Harmonic-balance Jacobian as a conversion matrix

A pumped Schottky diode has a conductance and a capacitance that vary periodically in time. Their Fourier coefficients supply every entry of the Jacobian that a Newton step in harmonic balance needs. This guide derives those entries. Cover the text below each "Predict" line until you have an answer.

1. Premises and conventions

One node voltage v(t) obeys

d q(v)/dt + i(v) = s(t).

Here i(v) is the conduction current, q(v) the stored charge and s(t) a source current that does not depend on v. The function i is once and q twice continuously differentiable on an open interval that contains all values of the waveform. The source has the angular frequency ω₀ and its harmonics. Write θ = ω₀t and, with harmonics up to K,

v(t) = Σ_l V_l exp(jlθ), l = −K … K.

Coefficients are two-sided: a cosine of amplitude A has V_1 = V_(−1) = A/2. For a real waveform V_(−l) = V_l*, where * is complex conjugation. For any periodic function x, the coefficient is

X_k = (1/2π) ∫ x exp(−jkθ) dθ, taken from θ = 0 to 2π.

Thus I_k, Q_k and S_k belong to i(v(t)), q(v(t)) and s(t). Define also

g(t) = di/dv and c(t) = dq/dv, both evaluated along v(t),

with coefficients G_m and C_m.

2. The residual

Predict: what does the time derivative do to the coefficient Q_k?

Integrate by parts over one period:

(1/2π) ∫ (dq/dθ) exp(−jkθ) dθ = (1/2π) [q exp(−jkθ)] + jk (1/2π) ∫ q exp(−jkθ) dθ.

The bracket is the difference between its values at 2π and 0, which vanishes because q(v(t)) and exp(−jkθ) are periodic. Since d/dt = ω₀ d/dθ, the k-th coefficient of dq/dt is jkω₀Q_k. Harmonic balance therefore asks for zeros of

F_k = I_k + jkω₀Q_k − S_k, k = −K … K.

The Jacobian J is defined by the first-order change

δF_k = Σ_l J_(k,l) δV_l

for every change δV that keeps v real.

3. From a voltage change to a charge change

Change the coefficients by δV_l. The waveform changes by

δv(t) = Σ_l δV_l exp(jlθ).

Predict: is the resulting change of q(t) a product in time or a product harmonic by harmonic?

It is a product in time. At each instant, to first order,

δq(t) = c(t) δv(t).

The waveform covers a closed, bounded interval, on which dq/dv is uniformly continuous. The remainder is therefore small compared with max|δv| uniformly in t, and it stays so after integration over a period. Take the k-th coefficient:

δQ_k = (1/2π) ∫ c(t) Σ_l δV_l exp(jlθ) exp(−jkθ) dθ
= Σ_l δV_l (1/2π) ∫ c(t) exp(−j(k−l)θ) dθ.

The sum is finite, so it may be moved outside the integral. The remaining integral is the definition of C_(k−l). Hence

δQ_k = Σ_l C_(k−l) δV_l.

The same steps with i and g give

δI_k = Σ_l G_(k−l) δV_l.

4. The Jacobian

Predict: which index multiplies jω₀, the response index k or the voltage index l?

The derivative acts on the charge after the product c δv has been formed, so it carries the response index. The source does not change, δS_k = 0, and

δF_k = Σ_l [G_(k−l) + jkω₀C_(k−l)] δV_l.

The entries are therefore

J_(k,l) = G_(k−l) + jkω₀C_(k−l).

Real waveforms link δV_l and δV_(−l), but they still fix both entries. For l ≠ 0, the choice δV_l = δV_(−l) = δ, with δ real, yields J_(k,l) + J_(k,−l). The choice δV_l = jδ, δV_(−l) = −jδ yields j[J_(k,l) − J_(k,−l)]. Sum and difference determine each entry.

The indexes k and l run from −K to K, so the magnitude of k−l reaches K + K. The matrix thus uses coefficients of g and c up to twice the order K.

5. Check the index on a cubic charge

Let q = βv³ with a constant β, and keep V_(−1), V_0 and V_1.

Predict: which coefficient of c should link Q_1 to V_(−1)?

The rule says k−l = 1−(−1) = 2. To verify it, collect the products of three coefficients whose indexes add to 1:

Q_1 = β(3V_0²V_1 + 3V_1²V_(−1)).

Its partial derivative with respect to V_(−1) is 3βV_1². Independently, c = 3βv², and the only product of two coefficients with index sum 2 is V_1², so C_2 = 3βV_1². The two agree.

6. The Newton step stays real

A Newton step solves Σ_l J_(k,l) δV_l = −F_k. Because g and c are real, G_(−m) = G_m* and C_(−m) = C_m*. Therefore

J_(−k,−l) = J_(k,l)*.

Likewise F_(−k) = F_k* at a real waveform. Conjugating the equation for −k and renaming l as −l shows that the numbers (δV_(−l))* solve the same system as δV_l. If J is invertible, the solution is unique, so δV_(−l) = (δV_l)* and the updated waveform is real.

7. Why this is a conversion matrix

Now hold the pumped waveform fixed and add a small signal

u(t) = Σ_l u_l exp(j(Ω + lω₀)t),

driven by a small source with coefficients r_k at the frequencies Ω + kω₀. A real signal is u + u*, and linearity adds the two responses. To first order,

d(c u)/dt + g u = r(t).

Predict: how does the Jacobian change when the signal is offset by Ω?

The product c u equals exp(jΩt) times a periodic function. By the integral of section 3, that function has the coefficients Σ_l C_(k−l)u_l. Differentiating the term at Ω + kω₀ gives the factor j(Ω + kω₀). The retained equations are

r_k = Σ_l Y_(k,l)(Ω) u_l,
Y_(k,l)(Ω) = G_(k−l) + j(Ω + kω₀)C_(k−l).

This matrix converts voltages at the frequencies Ω + lω₀ into currents at Ω + kω₀. Setting Ω = 0 gives Y_(k,l)(0) = J_(k,l): the harmonic-balance Jacobian is the conversion matrix at zero offset.

8. Illustration: a Schottky diode mixer pumped at 10 GHz

Take a model diode at 300 K, with forward voltage positive:

i(v) = I_s[exp(v/U) − 1], U = ηk_BT/e,
q(v) = 2C_jφ[1 − √(1 − v/φ)].

Here e is the elementary charge. The assumed parameters are I_s = 10 pA, η = 1.1, C_j = 50 fF and φ = 0.8 V. The source is chosen so that it sustains

v(t) = V_b + V_a cos θ, V_b = 0.2 V, V_a = 0.3 V.

The peak voltage, 0.500 V, lies below φ, so q is smooth along the waveform. Differentiation gives

g = (I_s/U) exp(v/U), c = C_j/√(1 − v/φ).

For integer m, the modified Bessel function has the integral form

B_m(a) = (1/2π) ∫ exp(a cos θ) cos(mθ) dθ, from 0 to 2π.

The sine part of the Fourier integral vanishes because g is even in θ. With a = V_a/U,

G_m = (I_s/U) exp(V_b/U) B_m(a),
C_m = (C_j/2π) ∫ cos(mθ)/√(1 − (V_b + V_a cos θ)/φ) dθ.

Here U = 28.4 mV. The coefficients are:

m = 0: G_0 = 1.89 mS, C_0 = 60.9 fF
m = 1: G_1 = 1.80 mS, C_1 = 8.23 fF
m = 2: G_2 = 1.55 mS, C_2 = 1.66 fF

Predict: do J_(0,1) and J_(1,0) have the same value?

Both contain G_1, since evenness gives G_(−1) = G_1. The factor k removes the capacitive part from the first and keeps it in the second:

J_(0,1) = G_1 = 1.80 mS
J_(1,0) = G_1 + jω₀C_1 = (1.80 + j 0.517) mS
J_(1,1) = G_0 + jω₀C_0 = (1.89 + j 3.83) mS
J_(1,−1) = G_2 + jω₀C_2 = (1.55 + j 0.104) mS

The real part of J_(1,−1) overtakes the imaginary part at a smaller pump amplitude than the real part of J_(1,1) does. The figure shows both parts of these two entries against V_a, with V_b = 0.2 V, a pump frequency of 10 GHz and the diode parameters held fixed. At V_a = 0.3 V, between the two crossings, J_(1,1) is still mainly capacitive while J_(1,−1) is already mainly conductive.

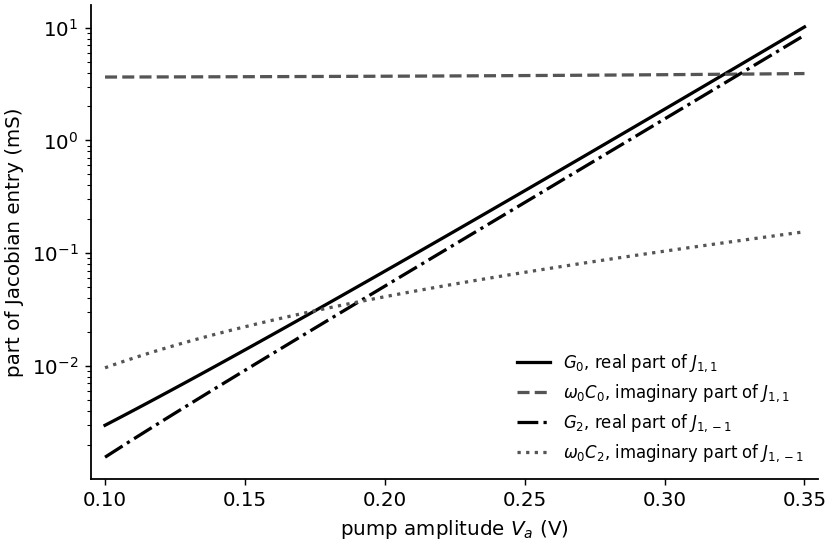

Finally, test the Jacobian against the nonlinear residual. Raise V_1 and V_(−1) together by δ = 0.1 mV, which raises the pump amplitude by 2δ.

Predict: which entries determine δF_1/δ?

Both coefficients change, so the entries add:

J_(1,1) + J_(1,−1) = (3.44 + j 3.93) mS.

Recomputing F_1 from i(v) and q(v) at +δ and −δ, then dividing the difference by 2δ, gives

(3.44 + j 3.93) mS.

The real parts and the imaginary parts each agree to better than 0.01 %.